# Maximum-overlap hybrids in closed form

## 1. Premises and conventions

I want the orthonormal hybrids on one atom whose overlaps with a given set of ligand orbitals have the largest sum. I work from five premises.

1. The central atom carries $n$ real orthonormal orbitals, which I collect in the row $\chi=(\chi_1,\dots,\chi_n)$.
2. There are $k\le n$ real normalised ligand orbitals $\phi=(\phi_1,\dots,\phi_k)$, one for each bond, fixed in position and shape. They need not be orthogonal to one another. Their overlaps with the central orbitals form the $n\times k$ matrix $S$, with $S_{mj}=\langle\chi_m|\phi_j\rangle$.
3. The $k$ hybrids $h=\chi A$ are real combinations of the central orbitals, and they are orthonormal. Column $j$ of the $n\times k$ matrix $A$ holds the coefficients of the hybrid $h_j$ assigned to $\phi_j$.
4. The best hybrids are by definition those that maximise the sum $F$ of the bond overlaps $\langle h_j|\phi_j\rangle$, each bond counted with the same weight.
5. The columns of $S$ are linearly independent, so that $S$ has rank $k$.

By premise 1, $\langle h_i|h_j\rangle=\sum_m A_{mi}A_{mj}$. Premise 3 therefore reads

$$A^TA=I_k, \tag{1}$$

where $I_k$ is the $k\times k$ unit matrix. I call a matrix admissible if it satisfies (1). The overlap of any hybrid with any ligand orbital is $\langle h_i|\phi_j\rangle=(A^TS)_{ij}$, and the quantity to be maximised is

$$F(A)=\sum_{j=1}^k\langle h_j|\phi_j\rangle=\operatorname{Tr}(A^TS). \tag{2}$$

Neither (1) nor (2) contains a Hamiltonian or an overlap between two ligand orbitals, so the matrix $S$ is the whole input. I write $|x|$ for the length of a column vector and $\|B\|^2=\operatorname{Tr}(B^TB)$ for the sum of the squared elements of a matrix. I use the spectral theorem for real symmetric matrices, and the invariance of a trace under transposition and under cyclic permutation of its factors.

## 2. The square roots of $S^TS$

I put $G=S^TS$, a symmetric $k\times k$ matrix. For any nonzero column $x$, premise 5 gives $x^TGx=|Sx|^2>0$, so $G$ is positive definite. It therefore has orthonormal eigenvectors $\mathbf v_1,\dots,\mathbf v_k$ with positive eigenvalues, which I write as $\sigma_i^2$, ordered so that $\sigma_1\ge\dots\ge\sigma_k>0$. The numbers $\sigma_i$ are the singular values of $S$. With them I define

$$P=G^{1/2}=\sum_i\sigma_i\,\mathbf v_i\mathbf v_i^T,\qquad P^{-1}=G^{-1/2}=\sum_i\sigma_i^{-1}\,\mathbf v_i\mathbf v_i^T. \tag{3}$$

Orthonormality of the $\mathbf v_i$ gives $P^2=G$, $PP^{-1}=I_k$ and $\operatorname{Tr}P=\sum_i\sigma_i$.

I also need the other symmetric roots. Let $\Lambda$ be symmetric with $\Lambda^2=G$. It commutes with its own square, and so it maps each eigenspace of $G$ into itself. Within the eigenspace that belongs to $\sigma^2$ it can be diagonalised, and each of its eigenvalues there is $+\sigma$ or $-\sigma$. Hence

$$\operatorname{Tr}\Lambda=\sum_i\varepsilon_i\sigma_i,\qquad \varepsilon_i=\pm1. \tag{4}$$

If all the signs are positive, $\Lambda$ acts on each eigenspace as $\sigma$ times the identity and coincides with $P$. Thus $P$ is the unique symmetric positive definite root of $G$, whether or not some singular values are equal.

## 3. The stationary hybrids

Condition (1) is an equation between symmetric matrices, so I attach to it a symmetric matrix $\Lambda$ of Lagrange multipliers. The multiplier theorem requires independent constraints. A change $\delta A$ alters $A^TA$ to first order by $A^T\delta A+\delta A^TA$, and at an admissible $A$ the choice $\delta A=AB/2$ makes this equal to any prescribed symmetric $B$. The constraints are therefore independent, and I can use

$$L=\operatorname{Tr}(A^TS)-\tfrac12\operatorname{Tr}\left[\Lambda\,(A^TA-I_k)\right].$$

Because $\Lambda$ is symmetric, the two terms that come from varying $A^TA$ have equal traces, which leaves

$$\delta L=\operatorname{Tr}\left[\delta A^T(S-A\Lambda)\right].$$

This vanishes for every $\delta A$ when

$$S=A\Lambda. \tag{5}$$

Multiplying (5) from the left by $A^T$ and using (1), I find $\Lambda=A^TS$. The multipliers are the hybrid–ligand overlaps themselves, and their symmetry is the condition $\langle h_i|\phi_j\rangle=\langle h_j|\phi_i\rangle$.

To eliminate $A$, I multiply (5) by its own transpose:

$$S^TS=\Lambda A^TA\Lambda=\Lambda^2.$$

So $\Lambda$ is one of the symmetric roots of Section 2. None of its eigenvalues is zero, and (5) gives $A=S\Lambda^{-1}$. Conversely, each symmetric root yields an admissible matrix, since $\Lambda^{-1}G\Lambda^{-1}=I_k$. The stationary values of $F$ are then the traces (4). The largest has all signs positive, and my candidate for the maximum is

$$A_*=SP^{-1},\qquad S=A_*P. \tag{6}$$

## 4. The candidate is the unique global maximum

I compare the candidate directly with an arbitrary admissible $A$. From (6), $A_*^TS=P$, so $F(A_*)=\operatorname{Tr}P$. With the difference $D=A-A_*$, and with (1) applied to both matrices,

$$D^TD=2I_k-A^TA_*-A_*^TA.$$

I multiply by $P$ and take the trace. The last two terms contribute equally, because $P$ is symmetric and they are transposes of each other. Since $A_*P=S$,

$$\operatorname{Tr}(D^TDP)=2\operatorname{Tr}P-2\operatorname{Tr}(A^TA_*P)=2\operatorname{Tr}P-2F(A).$$

Inserting the expansion (3) of $P$ on the left, I obtain

$$\operatorname{Tr}P-F(A)=\tfrac12\operatorname{Tr}(DPD^T)=\tfrac12\sum_i\sigma_i\,|D\mathbf v_i|^2. \tag{7}$$

No expansion in $D$ was made, so (7) holds for every admissible $A$. The $\mathbf v_i$ form a complete orthonormal set, which gives $\sum_i|D\mathbf v_i|^2=\|D\|^2$. Replacing each $\sigma_i$ by the smallest or the largest singular value then brackets the loss of overlap:

$$\tfrac12\sigma_k\|A-A_*\|^2\le\operatorname{Tr}P-F(A)\le\tfrac12\sigma_1\|A-A_*\|^2. \tag{8}$$

The left side is positive whenever $A\ne A_*$. Under premises 1–5 the maximum-overlap hybrids are therefore unique, and they and the maximum $F_*$ are

$$\boxed{\,h=\chi\,S\,(S^TS)^{-1/2},\qquad F_*=\operatorname{Tr}(S^TS)^{1/2}=\sum_{i=1}^k\sigma_i\,} \tag{9}$$

## 5. Singular vectors, and the role of the rank

For each positive singular value I define $\mathbf u_i=S\mathbf v_i/\sigma_i$. These columns are orthonormal, because $\mathbf u_i^T\mathbf u_j=\mathbf v_i^TG\mathbf v_j/(\sigma_i\sigma_j)=\delta_{ij}$. Completeness of the $\mathbf v_i$ and equations (3) and (6) give

$$S=\sum_i\sigma_i\,\mathbf u_i\mathbf v_i^T,\qquad A_*=\sum_i\mathbf u_i\mathbf v_i^T.$$

The best coefficient matrix is thus the singular value decomposition of $S$ with every singular value replaced by 1.

For the rest of this section I drop premise 5 and let $S$ have rank $r<k$. Then $S\mathbf v_i=0$ for $i>r$, and $G^{-1/2}$ does not exist. I can still evaluate the trace (2) in the basis of the $\mathbf v_i$:

$$F(A)=\sum_{i=1}^k(A\mathbf v_i)^T S\mathbf v_i=\sum_{i=1}^r\sigma_i\,(A\mathbf v_i)^T\mathbf u_i.$$

By (1) each $A\mathbf v_i$ is a unit vector, so the Cauchy–Schwarz inequality bounds each scalar product by 1. The bound is reached when $A\mathbf v_i=\mathbf u_i$ for all $i\le r$. The remaining $k-r$ vectors $A\mathbf v_i$ may be any orthonormal set perpendicular to these, and such a set exists because $k\le n$. The maximum is still the sum of the singular values, but more than one set of hybrids attains it. Premise 5 is what makes the hybrids unique.

## 6. Three consequences

**Change of basis.** Let $O$ and $T$ be orthogonal matrices of orders $n$ and $k$, and take $\chi O$ and $\phi T$ as new orbitals. The overlap matrix becomes $O^TST$, and $G$ becomes $T^TGT$. The matrix $T^TPT$ is positive definite and squares to $T^TGT$, so it is the new root. Equation (6) then transforms as

$$A_*\to O^TA_*T,\qquad h\to hT. \tag{10}$$

The matrix $O$ drops out of the hybrids, which are therefore independent of the choice of orthonormal basis in the space of the central orbitals. Sections 2–5 did not use the normalisation of the ligand orbitals, so I may solve the problem for the combinations $\phi T$ and return to the bonds by multiplying by $T^T$. Reversing the sign of one ligand orbital is a special case of $T$: it reverses the sign of its hybrid and leaves $F_*$ unchanged.

**Projection and orthonormalisation.** The projection of $\phi_j$ on the space of the central orbitals is $\sum_m\chi_mS_{mj}$. The projections form the row $\chi S$, and their overlap matrix is $G$. Equation (9) is therefore Löwdin's symmetric orthonormalisation, which is multiplication by the inverse square root of the overlap matrix, applied to the projected ligand orbitals. Also, $\sum_j\langle h_j-\phi_j|h_j-\phi_j\rangle=2k-2F$, so, among orthonormal combinations of the central orbitals, the same hybrids are closest to the ligand orbitals in the least-squares sense.

**The cost of orthogonality.** At the maximum, $\langle h_i|\phi_j\rangle=P_{ij}$. Each bond overlap $P_{jj}$ is positive, being a diagonal element of a positive definite matrix. A single normalised hybrid, free of any orthogonality condition, would do best by lying along the projection of $\phi_j$, with overlap $\sqrt{G_{jj}}$. Since $G_{jj}=\sum_iP_{ij}^2\ge P_{jj}^2$,

$$F_*\le\sum_j\sqrt{G_{jj}}. \tag{11}$$

Equality requires $P$, and hence $G$, to be diagonal, which means that the projections are already orthogonal.

## 7. A trigonal site with one distinct bond

I now take $n=k=4$ and $\chi=(s,p_z,p_x,p_y)$, with three $p$ orbitals that share one radial function, and I relabel the bonds $j=0,1,2,3$. The axial bond, $j=0$, points along $+z$. The three equivalent basal bonds have polar angle $\theta$, with $\pi/2<\theta<\pi$, and azimuths $\psi_j=2\pi(j-1)/3$. Each ligand orbital is taken to be rotationally symmetric about its own bond.

Let $f_j$ be the overlap of $\phi_j$ with $s$, and $g_j$ its overlap with the $p$ orbital that points along the bond. A $p$ orbital perpendicular to the bond is odd under a reflection in a plane containing the bond, while $\phi_j$ is even, so their overlap vanishes. The $p$ orbitals transform as the components of a vector. The overlap of $\phi_j$ with $p_x$, $p_y$ or $p_z$ is therefore $g_j$ times the corresponding direction cosine of the bond.

I write $f_0,g_0$ for the axial bond and $f_1,g_1$ for each basal bond, and I take all four to be positive. With the positive abbreviations $t=-\cos\theta$ and $q=g_1\sin\theta$,

$$S=\begin{pmatrix}f_0&f_1&f_1&f_1\\ g_0&-g_1t&-g_1t&-g_1t\\ 0&q&-q/2&-q/2\\ 0&0&\sqrt3\,q/2&-\sqrt3\,q/2\end{pmatrix}.$$

For the columns of $T$ I choose the coefficients of the four combinations

$$\phi_0,\qquad\frac{\phi_1+\phi_2+\phi_3}{\sqrt3},\qquad\frac{2\phi_1-\phi_2-\phi_3}{\sqrt6},\qquad\frac{\phi_2-\phi_3}{\sqrt2}.$$

Carrying out the multiplication, I find that $ST$ is block diagonal. The third combination overlaps $p_x$ and the fourth overlaps $p_y$, each by $\sigma_e=\sqrt{3/2}\,q$. The first two combinations and the orbitals $s,p_z$ form the block

$$M=\begin{pmatrix}f_0&\sqrt3\,f_1\\ g_0&-\sqrt3\,g_1t\end{pmatrix},\qquad\det M=-\sqrt3\,(f_0g_1t+f_1g_0)<0.$$

No block is singular, so premise 5 holds, and (9) can be applied block by block. Each of the two positive one-element blocks gives the coefficient 1 and the singular value $\sigma_e$.

The matrix $M(M^TM)^{-1/2}$ is orthogonal, and its determinant has the sign of $\det M$. An orthogonal $2\times2$ matrix with determinant $-1$ has the form

$$Q=\begin{pmatrix}\cos\gamma&\sin\gamma\\ \sin\gamma&-\cos\gamma\end{pmatrix}.$$

I fix $\gamma$ by requiring that $Q^TM$ be symmetric and positive definite. Its square is then $M^TM$, and by Section 2 it is the required root. Equating its two off-diagonal elements gives

$$\sqrt3\,(f_1\cos\gamma-g_1t\sin\gamma)=f_0\sin\gamma-g_0\cos\gamma.$$

This is $X\sin\gamma=Y\cos\gamma$, where

$$X=f_0+\sqrt3\,g_1t,\qquad Y=g_0+\sqrt3\,f_1,\qquad R=\sqrt{X^2+Y^2}. \tag{12}$$

The determinant of $Q^TM$ is $-\det M>0$, and its trace is $X\cos\gamma+Y\sin\gamma$. Both eigenvalues are positive when this trace is positive, which selects

$$\cos\gamma=X/R,\qquad\sin\gamma=Y/R. \tag{13}$$

The trace is then $R$. Adding $2\sigma_e$ from the other blocks, I have the maximum:

$$F_*=R+\sqrt6\,g_1\sin\theta. \tag{14}$$

The two singular values $\sigma_\pm$ of $M$ have the sum $R$. The square of their difference is $\operatorname{Tr}(M^TM)-2|\det M|$, which is again a sum of two squares, so that

$$\sigma_\pm=\tfrac12\left[R\pm\sqrt{(f_0-\sqrt3\,g_1t)^2+(g_0-\sqrt3\,f_1)^2}\right]. \tag{15}$$

Returning to the individual bonds with $T^T$, as (10) allows, I obtain the hybrids

$$\begin{aligned}h_0&=\cos\gamma\;s+\sin\gamma\;p_z,\\ h_j&=\frac{\sin\gamma\;s-\cos\gamma\;p_z}{\sqrt3}+\sqrt{\tfrac23}\,(\cos\psi_j\;p_x+\sin\psi_j\;p_y),\quad j=1,2,3.\end{aligned} \tag{16}$$

Their bond overlaps follow by multiplying these coefficients into the columns of $S$:

$$P_{00}=f_0\cos\gamma+g_0\sin\gamma,\qquad P_{11}=\frac{f_1\sin\gamma+g_1t\cos\gamma}{\sqrt3}+\sqrt{\tfrac23}\,q. \tag{17}$$

I define the $s$ fraction $w_j$ of a hybrid as the square of its $s$ coefficient, and its axis as the direction of its $p$ part. The axis of a basal hybrid has the azimuth of its bond and a polar angle that I call $\theta_h$. From (16),

$$w_0=\frac{X^2}{X^2+Y^2},\qquad w_1=\frac{1-w_0}{3},\qquad\cot\theta_h=-\frac{\cos\gamma}{\sqrt2}. \tag{18}$$

The four $s$ fractions add up to 1. The basal hybrids point along their bonds if $w_0=2\cot^2\theta$, a condition that (13) does not impose.

If I replace $\gamma$ in (16) by any other angle $\gamma'$, the set remains orthonormal. Its total overlap is $X\cos\gamma'+Y\sin\gamma'+2\sigma_e$, and by (13) and (14) it falls short of the maximum by

$$F_*-F(\gamma')=R\,[1-\cos(\gamma'-\gamma)]. \tag{19}$$

## 8. The regular tetrahedron and small distortions

In a regular tetrahedron of identical ligands, $f_0=f_1=f$ and $g_0=g_1=g$, and the angle is $\theta_T=\arccos(-1/3)$, so that $t=1/3$. Then $X=f+g/\sqrt3$ and $Y=\sqrt3\,X$. It follows that $\gamma=\pi/3$, $w_0=w_1=1/4$ and $\theta_h=\theta_T$, for any positive $f$ and $g$. These are the regular $sp^3$ hybrids, and (14) becomes $F_*=2f+2\sqrt3\,g$.

Next I let the overlaps be smooth functions $f(d)$ and $g(d)$ of the bond length $d$. I give the basal bonds the length $d_1$ and the axial bond the length $d_0=d_1+\Delta$, and I put $\theta=\theta_T+\eta$, with $\eta$ in radians. Since $\sin\theta_T=2\sqrt2/3$, the first-order changes in (12) are

$$\delta X=f'\Delta+\frac{2\sqrt2}{\sqrt3}\,g\,\eta,\qquad\delta Y=g'\Delta,$$

where $f$, $g$ and their derivatives $f'$, $g'$ are taken at $d_1$. Differentiating the first of equations (18) gives

$$\delta w_0=2w_0(1-w_0)\left(\frac{\delta X}{X}-\frac{\delta Y}{Y}\right).$$

At the regular tetrahedron the prefactor is $3/8$, and $\sqrt3\,X=Y=g+\sqrt3\,f$. To first order in $\Delta$ and $\eta$, therefore,

$$w_0-\frac14=\frac38\,\frac{(\sqrt3\,f'-g')\,\Delta+2\sqrt2\,g\,\eta}{g+\sqrt3\,f}. \tag{20}$$

Turning the basal bonds towards the plane $z=0$ at fixed bond lengths makes $\eta$ negative and lowers the $s$ fraction of the axial hybrid. Lengthening the axial bond at fixed angle lowers it if $\sqrt3\,f'<g'$ and raises it if $\sqrt3\,f'>g'$. The sign of the length effect thus depends on the radial functions through both slopes.

## 9. Illustration: the zinc site of wurtzite ZnO

**Geometry.** I place Zn at the origin with the hexagonal axis along $z$. In the wurtzite structure, with lattice constants $a$ and $c$ and internal parameter $u$, one O neighbour lies on the axis at height $uc$. The other three lie at distance $a/\sqrt3$ from the axis and at height $-(\tfrac12-u)c$. Hence

$$d_0=uc,\qquad d_1=\sqrt{a^2/3+(\tfrac12-u)^2c^2},\qquad t=(\tfrac12-u)\,c/d_1.$$

Subtracting the squared lengths shows that the axial bond is the longer one when $u>\tfrac14+a^2/(3c^2)$.

I take $a$ = 3.25 Å and $c$ = 5.207 Å, compiled room-temperature values listed in arXiv:1206.3780. They put this threshold at 0.3799. For the internal parameter I assume $u$ = 0.382. The model site then has $d_0$ = 1.989 Å, $d_1$ = 1.974 Å and $\theta$ = 108.13°, against $\theta_T$ = 109.47°.

**Model orbitals.** I use Gaussians built from the normalised function $N_\alpha(\mathbf r)=(2\alpha/\pi)^{3/4}e^{-\alpha r^2}$. On zinc I take $s=N_\alpha$ and $p_z=2\sqrt\alpha\,zN_\alpha$, and likewise $p_x$ and $p_y$. On each oxygen I take one $p$ function with its positive lobe towards zinc. For a neighbour at distance $d$ along $z$ it is

$$\phi=2\sqrt\beta\,(d-z)\,N_\beta(\mathbf r-d\hat{\mathbf z}).$$

I assume the exponents $\alpha$ = 0.5 Å⁻² and $\beta$ = 2 Å⁻². All results below belong to the model defined by the assumed $u$, $\alpha$ and $\beta$.

Completing the square in the exponent turns the product of the two spherical factors into one Gaussian. It is centred at $z_c=\beta d/(\alpha+\beta)$, has variance $1/[2(\alpha+\beta)]$ along $z$, and has the integral

$$K=\left(\frac{2\sqrt{\alpha\beta}}{\alpha+\beta}\right)^{3/2}e^{-\mu d^2},\qquad\mu=\frac{\alpha\beta}{\alpha+\beta}.$$

With this Gaussian as weight, the mean of $d-z$ is $d-z_c$, and the mean of $z(d-z)$ is $z_c(d-z_c)$ minus the variance. Multiplying by the prefactors of the $p$ functions, I find

$$f(d)=\frac{2\alpha\sqrt\beta\,d}{\alpha+\beta}\,K,\qquad g(d)=\frac{2\sqrt{\alpha\beta}}{\alpha+\beta}\,(2\mu d^2-1)\,K. \tag{21}$$

Their logarithmic derivatives are $f'/f=1/d-2\mu d$ and $g'/g=4\mu d/(2\mu d^2-1)-2\mu d$.

**The maximum.** Equation (21) gives the four overlaps in the first two rows below. All are positive, as Section 7 requires. From (12) and (13) I get $X$ = 0.3029, $Y$ = 0.5457 and $\gamma$ = 60.97°, and (17) and (18) supply the last two rows.

| Quantity | Axial bond | Each basal bond |
|---|---|---|
| Overlap $f$ with $s$ | 0.1654 | 0.1680 |
| Overlap $g$ with $p$ along the bond | 0.2546 | 0.2550 |
| Bond overlap $P_{jj}$ | 0.3029 | 0.3050 |
| $s$ fraction $w_j$ | 0.2355 | 0.2548 |

The singular values are $\sigma_+$ = 0.3350 and $\sigma_-$ = 0.2891 from (15), and $\sigma_e$ = 0.2968 twice. Their sum is $F_*$ = 1.2178, which is also $P_{00}+3P_{11}$. Since $G_{jj}=f_j^2+g_j^2$, the bound (11) is 1.2199, so orthogonality costs 0.0021 in total overlap.

**Origin of the reduced $s$ fraction.** The hybrid of the longer bond has an $s$ fraction below $1/4$. In (20) I insert $\Delta$ = 0.0146 Å, $\eta$ = −0.0234, $f'$ = −0.180 Å⁻¹ and $g'$ = −0.0226 Å⁻¹. The length term contributes -0.0029 and the angle term -0.0116. Their sum is -0.0145, and the closed formula (18) gives $w_0-1/4$ = -0.0145. In this model both terms lower the axial $s$ fraction, and the angle term is the larger in magnitude.

The split (20) into a length term and an angle term can be followed as $u$ varies, so I plot $w_0$ against $u$ at fixed $a$, $c$, $\alpha$ and $\beta$, from the closed formula (18), from (20), and with each term of (20) alone. Both terms decrease as $u$ grows, and together they follow the closed formula closely. The length term changes sign at $u$ = 0.3799, where the four bonds are equally long, but the angle term is already negative there and keeps $w_0$ below $1/4$.

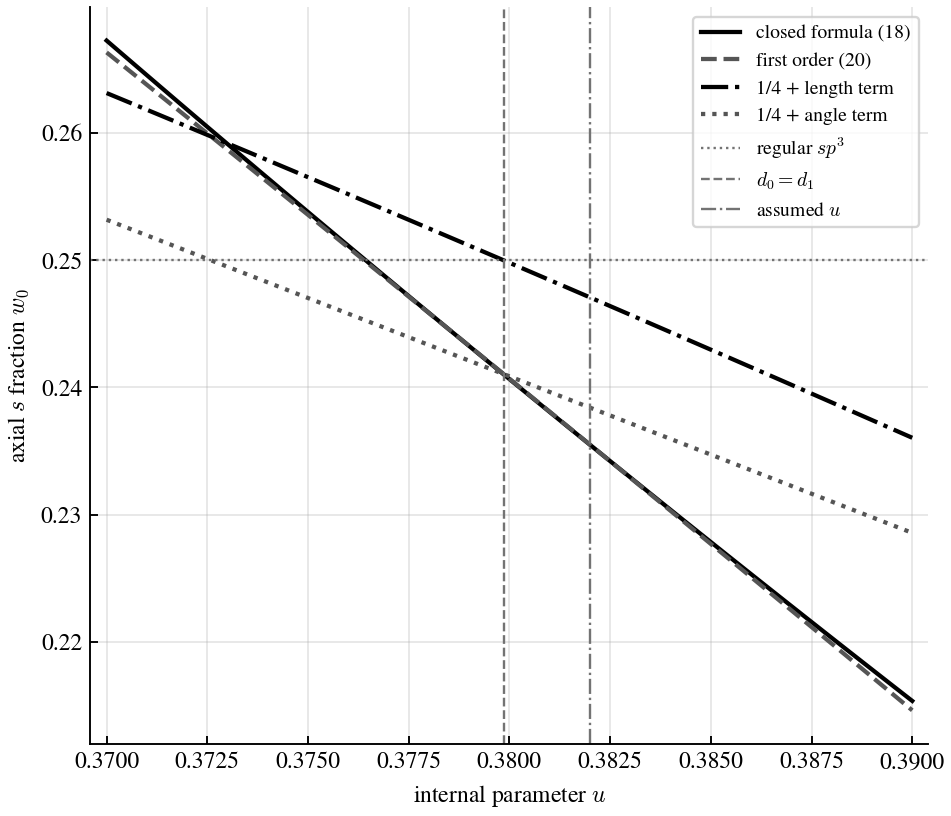

**Comparison with two other orthonormal sets.** The regular $sp^3$ set has $\gamma'=\pi/3$. The set that points along the bonds has $\cos\gamma'=-\sqrt2\cot\theta$. Equations (18) and (19) give the following values.

| Set | Axial $s$ fraction | Polar angle of a basal hybrid | $F_*-F$ |
|---|---|---|---|
| Maximum overlap | 0.2355 | 108.94° | 0 |
| Regular $sp^3$ | 1/4 | 109.47° | 8.9 × 10⁻⁵ |
| Along the bonds | 0.2144 | 108.13° | 2.0 × 10⁻⁴ |

Both alternatives have a smaller total overlap, as (8) requires. At this model zinc site the axes of the best basal hybrids lie between the bond directions and the regular tetrahedral directions, 0.81° away from the bonds.